**The result.** A solid leaves a surface as $\nu_i$ molecules of each gas $i$ per formula unit, with $\nu=\sum_i\nu_i$. The largest flux of formula units per area and time is

$$J_0=\left[\frac{K}{\prod_i(\nu_i s_i)^{\nu_i}}\right]^{1/\nu},\qquad s_i=\sqrt{2\pi m_i k T},\qquad K=\prod_i p_i^{\nu_i}.$$

Here $m_i$ is the mass of one molecule, $k$ the Boltzmann constant and $p_i$ a partial pressure at equilibrium with the solid. The premises are ideal gases, no collisions on the way out, a solid of fixed composition and one temperature $T$.

**The model for all numbers.** A salt of composition NH₄Br at 430 K leaves entirely as NH₃ (index N, 17.031 amu) and HBr (index B, 80.912 amu), so $\nu_N=\nu_B=1$ and $\nu=2$. Three parameters are assumed: $K=$ 40 Pa² at this temperature, a dissociation enthalpy $\Delta H=$ 190 kJ per mole of formula units, and a volume of 0.07 nm³ per formula unit. The numbers below belong to this model.

## Comments on the derivation

**At "$s_i$": where the square root comes from.** A gas at pressure $p$ has $p/kT$ molecules per volume. The Maxwell distribution of one velocity component gives the flux through a plane from one side:

$$\frac{p}{kT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv=\frac{p}{\sqrt{2\pi mkT}}=\frac{p}{s}.$$

Thus $s$ converts a flux into the pressure that produces it.

**At "$K$": which units.** The dimensionless constant $K^\circ$ refers each pressure to a standard pressure $p^\circ$. The $K$ used here is $K^\circ(p^\circ)^\nu$, with the unit of pressure to the power $\nu$. For the model salt this is Pa². The root of order $\nu$ turns it into a pressure, and division by a quantity of the kind $s$ turns that into a flux.

**At "congruent": the step that fixes the pressures.** Equilibrium supplies one equation, $p_Np_B=K$, for two unknown pressures. The second comes from the balance of matter. In a steady state the vapour stores nothing further, and the solid supplies its gases in the ratio of the $\nu_i$. The outflow must have this ratio too:

$$\frac{p_i}{s_i}=\nu_iJ\quad\Longrightarrow\quad p_i=\nu_i s_iJ.$$

Inserting every $p_i$ into $K$ gives $K=J^\nu\prod_i(\nu_is_i)^{\nu_i}$, and solving for $J$ gives the result.

**At "steady state": why the vapour gets there.** Take a cell of volume $V$ with an orifice of area $A$, whose vapour remains at equilibrium with the salt. The salt supplies both gases equally, so it cannot change the difference of their molecule numbers. Outflow alone changes it:

$$\frac{V}{kT}\frac{d(p_B-p_N)}{dt}=A\left(\frac{p_N}{s_N}-\frac{p_B}{s_B}\right).$$

Suppose the pressures start out equal. Since $s_N<s_B$, NH₃ escapes faster, the right side is positive, and $p_B-p_N$ grows. On the curve $p_Np_B=K$ this means that $p_B$ rises and $p_N$ falls, until both outflows agree. An excess of HBr beyond that point reverses the sign and decays.

**At "$p_i$": the pressures are not equal.** In a closed cell filled by the salt alone, both pressures are $\sqrt K=$ 6.32 Pa. During congruent effusion they are

$$p_N=\sqrt K\left(\frac{m_N}{m_B}\right)^{1/4},\qquad p_B=\sqrt K\left(\frac{m_B}{m_N}\right)^{1/4},$$

or 4.28 Pa and 9.34 Pa. Their product is still $K$. Their sum exceeds $2\sqrt K$, because two unequal positive numbers of given product have a larger sum than two equal ones.

**At "$m_i$": which mass counts.** For the model salt the result reads

$$J_0=\sqrt{\frac{K}{s_Ns_B}}=\frac{\sqrt K}{\sqrt{2\pi\bar m kT}},\qquad \bar m=\sqrt{m_Nm_B}.$$

The mass that counts is the geometric mean of the two gas masses. A tempting shortcut inserts the closed-cell total $2\sqrt K$ together with the mass $m_N+m_B$ of the whole formula unit. Its flux is too large by the factor $2\sqrt{\bar m/(m_N+m_B)}$, here 1.23.

**At "$\nu_i^{\nu_i}$": the factor that a 1:1 salt hides.** For a solid giving two molecules of gas 1 and one of gas 2, the balance demands $p_1=2s_1J$ and $p_2=s_2J$. Hence $K=4s_1^2s_2J^3$. Leaving out the coefficients inside the product would make the flux too large by $4^{1/3}=$ 1.59.

**At "largest": what is being maximised.** Let molecules of gas $i$ strike the surface from a background of partial pressure $b_i$ at temperature $T$, and let a fraction $\alpha_i$ of those that strike be taken up, with $0<\alpha_i\le1$. Let $p_i$ now denote the pressure that would be at equilibrium with the momentary state of the surface. By detailed balance the surface emits $\alpha_ip_i/s_i$, where $\alpha_i$ is taken to be independent of the surface state. The net flux is

$$\nu_iJ=\frac{\alpha_i(p_i-b_i)}{s_i}.$$

If the surface is at equilibrium with the solid beneath it, then $\prod_ip_i^{\nu_i}=K$, and

$$\prod_i\left(b_i+\frac{\nu_is_iJ}{\alpha_i}\right)^{\nu_i}=K.\qquad(1)$$

For $J>0$ the left side rises with $J$ and with every $b_i$, and it falls when any $\alpha_i$ rises. Its value must stay at $K$. A larger background or a smaller uptake therefore forces $J$ down. The maximum lies at $b_i=0$ and $\alpha_i=1$, where (1) returns $J_0$.

**At "rate": from flux to thickness.** The model gives $J_0=$ 1.32 × 10²³ formula units per m² and s. Multiplied by the volume per formula unit, this is a recession of 9.23 µm/s. A flat salt film of 20 nm that is held at 430 K and exposed on one face only therefore needs at least 2.17 ms to disappear.

## A question of response

The reference state is the model salt at 430 K, with no background and with full uptake of both gases. Changes 1 to 5 each start from it, and change 6 starts from the state reached by change 3. Each change leaves everything else as it was at its start. By what factor does the removal flux change?

1. The temperature is raised to 440 K.
2. HBr is replaced by HCl (36.461 amu) in a model salt with the same $K$.
3. A background of 5 Pa HBr is admitted.
4. A background of 5 Pa NH₃ is admitted instead.
5. The uptake fraction of HBr is lowered from 1 to 0.25.
6. The temperature step of change 1 is made while the HBr background of change 3 is present.

### Change 1: a hotter salt

*Reasoning.* Heating raises $K$, because dissociation takes up heat. The flux follows $\sqrt K$, so half of $\Delta H$ governs it: one dissociation event supplies two gases, and their pressures share the rise of $K$. The factor $1/\sqrt T$ from $s_N$ and $s_B$ acts the other way. With the van 't Hoff equation $d\ln K/dT=\Delta H/RT^2$ and constant $\Delta H$,

$$\frac{d\ln J_0}{d\ln T}=\frac{\Delta H}{2RT}-\frac12=n.$$

Here $n=$ 26.1. Following the tangent of $\ln J_0$ over the step $\Delta T$ predicts an increase by the factor $e^{n\Delta T/T}=$ 1.83. The second derivative of $\ln J_0$ with respect to $T$ is $-\Delta H/RT^3+1/(2T^2)$, which is negative for $\Delta H>RT/2$. The curve bends below its tangent, so the true factor must be smaller than this prediction.

*Calculation.* With $T'=$ 440 K,

$$\frac{J_0'}{J_0}=\sqrt{\frac{T}{T'}}\;\exp\left[\frac{\Delta H}{2R}\left(\frac1T-\frac1{T'}\right)\right],$$

which is 1.81. Using the whole $\Delta H$ in place of its half would have given 3.31.

### Change 2: a lighter acid

*Reasoning.* A lighter molecule leaves faster at a given pressure, so the flux rises. If the acid pressure stayed fixed, the acid flux would grow by $\sqrt{m_B/m_C}=$ 1.49, where C denotes HCl. It cannot stay fixed. NH₃ must leave at the same higher rate, which demands a higher $p_N$, and equilibrium then lowers the acid pressure. The response is the square root of the first guess.

*Calculation.* From $J_0\propto(m_Nm_{\text{acid}})^{-1/4}$ at fixed $K$ and $T$, the factor is $(m_B/m_C)^{1/4}=$ 1.22. The NH₃ pressure rises by this factor, and the acid pressure falls by it. The change isolates the effect of mass, because $K$ was held by premise.

### Changes 3 and 4: one product gas in the background

*Reasoning.* Returning HBr opposes removal, so the flux falls. Plain subtraction would hold $p_B$ at its old value and reduce the flux to the fraction $1-b/p_B$, with $p_B$ taken from the reference state. But as less salt leaves, the surface grows richer in HBr and poorer in NH₃. The emission of HBr rises and makes good part of the loss.

For NH₃ at the same pressure the effect must be stronger. The lighter gas strikes the surface more often, since its incident flux is $b/s_N$ with $s_N<s_B$.

*Calculation.* With HBr in the background and $\alpha_i=1$, equation (1) becomes $(b+s_BJ)\,s_NJ=K$. Divide by $s_Ns_B$ and define

$$\beta=\frac{b}{2s_BJ_0}.$$

This gives $J^2+2\beta J_0J-J_0^2=0$, with the positive root

$$\frac{J}{J_0}=\sqrt{1+\beta^2}-\beta.\qquad(2)$$

For NH₃ the same steps hold with $s_N$ in place of $s_B$ in $\beta$. In both cases $\beta$ is the incident flux divided by $2J_0$. Equal incident fluxes of either gas therefore cause equal losses, while equal pressures do not.

For HBr, $\beta=$ 0.268 and the remaining fraction is 0.767, against 0.465 from plain subtraction. For NH₃, $\beta=$ 0.584 and the remaining fraction is 0.574. Both agree with the predicted order.

The remaining fraction $J/J_0$ is plotted against the background pressure $b$ of one product gas, for the model salt at 430 K with full uptake of both gases. At equal pressure NH₃ lowers the flux more than HBr does. Plain subtraction for HBr falls along a straight line, ever further below the curve from (2).

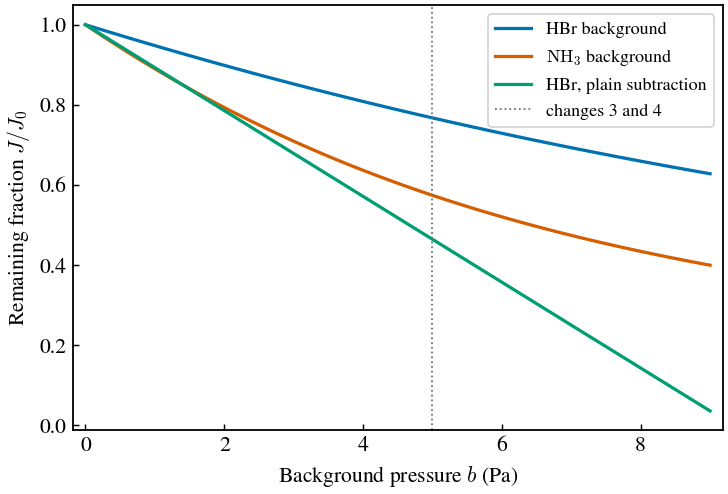

### Change 5: poorer uptake of HBr

*Reasoning.* By detailed balance, a surface that takes up HBr poorly also emits it poorly. The flux falls. HBr accumulates at the surface until its higher equilibrium pressure offsets part of the lower emission probability, while the NH₃ pressure falls. Two gases share the burden, so the flux should follow the square root of $\alpha_B$.

*Calculation.* Equation (1) without background reads $s_Ns_BJ^2/\alpha_B=K$, hence $J/J_0=\sqrt{\alpha_B}=$ 0.500. The pressure $p_B=s_BJ/\alpha_B$ rises by $1/\sqrt{\alpha_B}$, and $p_N=s_NJ$ falls by $\sqrt{\alpha_B}$. If both uptake fractions were lowered to the same $\alpha$, the two square roots would multiply and the flux would fall by the full factor $\alpha$.

### Change 6: heating under an HBr background

*Reasoning.* The background stays at 5 Pa and takes the temperature of the salt. If it dominated the HBr pressure, $p_B$ would be pinned near $b$, and $p_N=K/p_B$ would follow $K$ itself instead of $\sqrt K$. The flux would then respond to the whole $\Delta H$. A moderate background must lie between the two cases, so the same step in temperature should raise the flux by more than in change 1.

The logarithmic derivative of the flux with respect to $K$, at fixed $b$ and $s_i$, measures this. From $(b+s_BJ)s_NJ=K$ and (2),

$$g=\frac{\partial\ln J}{\partial\ln K}=\frac{b+s_BJ}{b+2s_BJ}=\frac12\left(1+\frac{\beta}{\sqrt{1+\beta^2}}\right).$$

It runs from $1/2$ at $\beta=0$ towards 1 for large $\beta$. At the starting temperature $g=$ 0.629, which predicts a rise by about $(K'/K)^g=$ 2.14. This is an upper bound: $\beta$ and $g$ fall as $K$ grows, and the growth of $s_N$ and $s_B$ with temperature lowers $J$ further.

*Calculation.* At $T'$ the parameter $\beta$ has dropped to 0.146. Equation (2), applied at both temperatures, gives

$$\frac{J(T',b)}{J(T,b)}=\frac{J_0'}{J_0}\;\frac{\sqrt{1+\beta'^2}-\beta'}{\sqrt{1+\beta^2}-\beta},$$

which is 2.04. The second fraction exceeds 1 because $\beta'<\beta$. Heating here does two things: it raises the maximum flux, and it weakens the relative hold of the background.

### The responses side by side

The last row is referred to the flux at 430 K with the HBr background present. The others are referred to $J_0$.

| Change | Sign | Governing dependence | Factor |
|---|---|---|---|
| 1. Temperature to 440 K | + | $\sqrt{K/T}$ | 1.81 |
| 2. HCl for HBr, same $K$ | + | $m_{\text{acid}}^{-1/4}$ | 1.22 |
| 3. 5 Pa HBr | − | $\sqrt{1+\beta^2}-\beta$ | 0.767 |
| 4. 5 Pa NH₃ | − | the same, with larger $\beta$ | 0.574 |
| 5. HBr uptake to 0.25 | − | $\sqrt{\alpha_B}$ | 0.500 |
| 6. Change 1 under HBr | + | between $\sqrt K$ and $K$ | 2.04 |

All six follow from one pair of conditions: the product of the pressures is set by equilibrium, and the net fluxes are tied together by the composition of the solid. A change that acts on one gas is therefore shared by both.